## Gradient exchange in the Stoner parameter and the spin stiffness

**Lecturer:** Here is the problem. A model metal stands in for palladium; all its parameters are assumed, and the results are the model's. Its electron density is $n=n_0e^{a\cos Gx}$, with $G=2\pi/d$, $n_0$ = 0.7 Å⁻³, $a$ = 1.0 and $d$ = 2 Å. Each atom occupies a cell one period long, of volume $\Omega$ = 15 Å³. The collinear spin density $m=n_\uparrow-n_\downarrow=Mf(x)$ has a rigid shape $f\propto n^p$ that integrates to 1 over the cell.

Keep $n$ fixed, omit correlation and work to second order in $m$. For unpolarised exchange take

$$E_x[n]=-A_x\int n^{4/3}(1+\mu s^2)\,d^3r,\qquad s=\frac{|\nabla n|}{2(3\pi^2)^{1/3}n^{4/3}},$$

with $A_x=\frac34(3/\pi)^{1/3}e^2/4\pi\varepsilon_0$ = 10.6 eV Å and an assumed $\mu$ = 0.12.

The energy per atom is $M^2/4N-IM^2/4$, where $N$ is the Fermi-level density of states per atom and spin, and the exchange term defines the Stoner parameter $I$. Let $I_L$ be its value at $\mu=0$. For each of $p=1$ and $p=3$, choose $N$ so that $NI_L$ = 0.9.

1. Find $I$, the enhancement $S=1/(1-NI)$ and the positive $\mu$, if any, at which $NI=1$.
2. Find the stiffness of a wave $m=Mf(x)\cos qy$, whose band energy per atom is assumed to be $M^2(1+\ell^2q^2)/8N$ with $\ell$ = 0.3 Å.

**Student:** Positive $\mu$ makes exchange more negative. Surely it raises $I$ for both profiles?

**Lecturer:** $I$ measures the change on polarising, so we need the second variation. The gradient term is $-C\mu\int|\nabla n|^2n^{-4/3}d^3r$, with

$$C=\frac{A_x}{4(3\pi^2)^{2/3}}=\frac{3}{16\pi(3\pi^2)^{1/3}}\,\frac{e^2}{4\pi\varepsilon_0},$$

or 0.278 eV Å. Spin scaling gives $E_x[n_\uparrow,n_\downarrow]=\frac12E_x[n+m]+\frac12E_x[n-m]$, so odd orders cancel. Using $(1+t)^{4/3}=1+\frac43t+\frac29t^2+\dots$ and $(1+t)^{-4/3}=1-\frac43t+\frac{14}9t^2+\dots$,

$$\Delta E_x=-\frac29A_x\int\frac{m^2}{n^{2/3}}\,d^3r-C\mu\int W\,d^3r,$$

$$W=\frac{|\nabla m|^2}{n^{4/3}}-\frac83\,\frac{m\,\nabla n\cdot\nabla m}{n^{7/3}}+\frac{14}9\,\frac{m^2|\nabla n|^2}{n^{10/3}}.$$

**Student:** Two of those three terms are positive. I still expect a gain.

**Lecturer:** Substitute $m=\zeta n$:

$$n^{4/3}W=n^2|\nabla\zeta|^2-\tfrac23n\zeta\,\nabla n\cdot\nabla\zeta-\tfrac19\zeta^2|\nabla n|^2.$$

For constant polarisation $\zeta$ the last term alone survives. With $\varepsilon_x^{\rm LDA}=-A_xn^{1/3}$,

$$\Delta E_x=\int n\,\varepsilon_x^{\rm LDA}\,\zeta^2\,\frac{2-\mu s^2}{9}\,d^3r.$$

The gradient term then lowers $I$. In this functional a gain has to come from $\nabla\zeta$.

**Student:** So any variation of $\zeta$ raises $I$?

**Lecturer:** No. Our profiles obey $\nabla m=p\,m\nabla n/n$, so

$$W=P\,\frac{m^2|\nabla n|^2}{n^{10/3}},\qquad P=p^2-\tfrac83p+\tfrac{14}9.$$

$P$ is negative between the roots $p=(4\pm\sqrt2)/3$. Comparing $\Delta E_x$ with $-IM^2/4$ gives $I=I_L+I_G$, where

$$I_L=\frac89A_x\int_\Omega\frac{f^2}{n^{2/3}}\,d^3r,\qquad I_G=4C\mu P\int_\Omega\frac{f^2|\nabla n|^2}{n^{10/3}}\,d^3r.$$

Write $\theta=Gx$, and $B_k$ for the modified Bessel functions of the first kind. The period averages are $\langle e^{b\cos\theta}\rangle=B_0(b)$ and $\langle\sin^2\theta\,e^{b\cos\theta}\rangle=B_1(b)/b$. Since $f=e^{pa\cos\theta}/[\Omega B_0(pa)]$ and $|\nabla n|^2=n^2a^2G^2\sin^2\theta$,

$$I_L=I_0\frac{B_0(c)}{B_0(pa)^2},\qquad I_G=PK_0a^2G^2\frac{B_1(b)}{b\,B_0(pa)^2},$$

with $c=(2p-\frac23)a$ and $b=(2p-\frac43)a$. The prefactors carry the units:

- $I_0=8A_x/(9\Omega n_0^{2/3})$ = 0.799 eV,
- $K_0=4C\mu/(\Omega n_0^{4/3})$ = 14.3 meV Å²,
- $a^2G^2$ = 9.87 Å⁻².

| Quantity | $p=1$ (constant $\zeta$) | $p=3$ |
|---|---|---|
| $P$ | $-1/9$ | $23/9$ |
| $I_L$ (eV) | 0.746 | 1.233 |
| $I_G$ (meV) | −5.17 | 58.2 |
| $I$ (eV) | 0.741 | 1.291 |
| $N$ (eV⁻¹) | 1.21 | 0.730 |
| $NI$ | 0.894 | 0.942 |
| $S$ | 9.41 | 17.4 |

**Student:** For $p=3$, $I$ rises by just 4.7%. Why should that matter?

**Lecturer:** Because $S$ depends on the distance from threshold: it rises from 10 to 17.4. As $I_G$ is linear in $\mu$, the threshold lies at

$$\mu_c=\mu\,\frac{1-NI_L}{NI_G},$$

which is 0.283 for $p=3$. For $p=1$ no positive $\mu$ reaches it.

The gradient term lowers $I$ only in a window of profiles, from $p$ = 0.86 to 1.80, where the plotted ratio $I_G/I_L$ dips below zero; constant $\zeta$ lies inside it. With the density unchanged and $N$ chosen for each $p$ to keep $NI_L$ = 0.9, the threshold is the horizontal line at 11.1%. Raising $\mu$ from 0.12 to 0.283 stretches the curve without moving its zeros, lifting $p=3$ to the threshold and taking $p=1$ further from it.

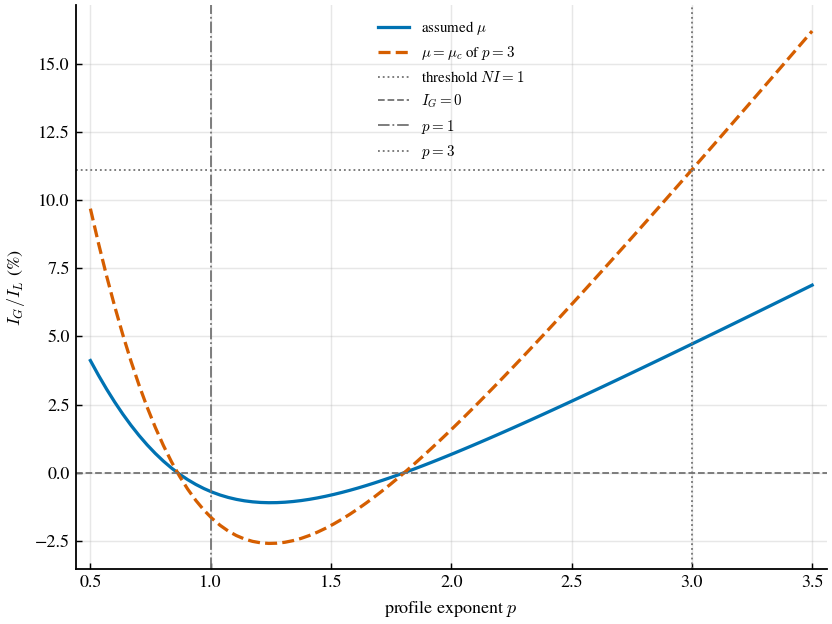

**Student:** And the wave? Bending the magnetisation ought to cost energy.

**Lecturer:** The band term does, but gradient exchange returns part of it. Because $\nabla n$ points along $x$, the one new term in $W$ is $M^2f^2q^2\sin^2(qy)/n^{4/3}$. Both $\sin^2qy$ and $\cos^2qy$ average to $\frac12$, so for $q\ne0$ the energy per atom is

$$\Delta E=\frac{M^2}{8}\left[\frac1N-I+Dq^2\right],\qquad D=\frac{\ell^2}{N}-K,$$

$$K=4C\mu\int_\Omega\frac{f^2}{n^{4/3}}\,d^3r=K_0\frac{B_0(b)}{B_0(pa)^2}.$$

$D$ is the stiffness against modulating the size of the moment. The integrand of $K$ is positive, so positive $\mu$ lowers $D$ whatever the sign of $I_G$.

| Quantity (meV Å²) | $p=1$ | $p=3$ |
|---|---|---|
| $\ell^2/N$ | 74.6 | 123.3 |
| $K$ | 9.9 | 12.2 |
| $D$ | 64.7 | 111.1 |

For $p=3$ at $\mu_c$, $D$ is still positive, 94.6 meV Å², so the uniform mode goes soft before these waves do.

**Student:** Does every generalised gradient approximation need $\nabla\zeta$ to raise $I$?

**Lecturer:** No, that conclusion used the quadratic form. Replace $1+\mu s^2$ by $F(s)$. At constant $\zeta$, spin scaling averages $(1\pm\zeta)^{4/3}F\big(s(1\pm\zeta)^{-1/3}\big)$ over both signs, and the coefficient of $\zeta^2$ is

$$\tfrac19\left(2F-2sF'+\tfrac12s^2F''\right).$$

Take $F=1+\kappa\mu s^2/(\kappa+\mu s^2)$ with $\kappa>0$, which also starts as $1+\mu s^2$. At large $s$ the coefficient tends to $2(1+\kappa)/9$, above the local value $2/9$. With this saturating form, regions of sufficiently large $s$ raise $I$ even at constant $\zeta$.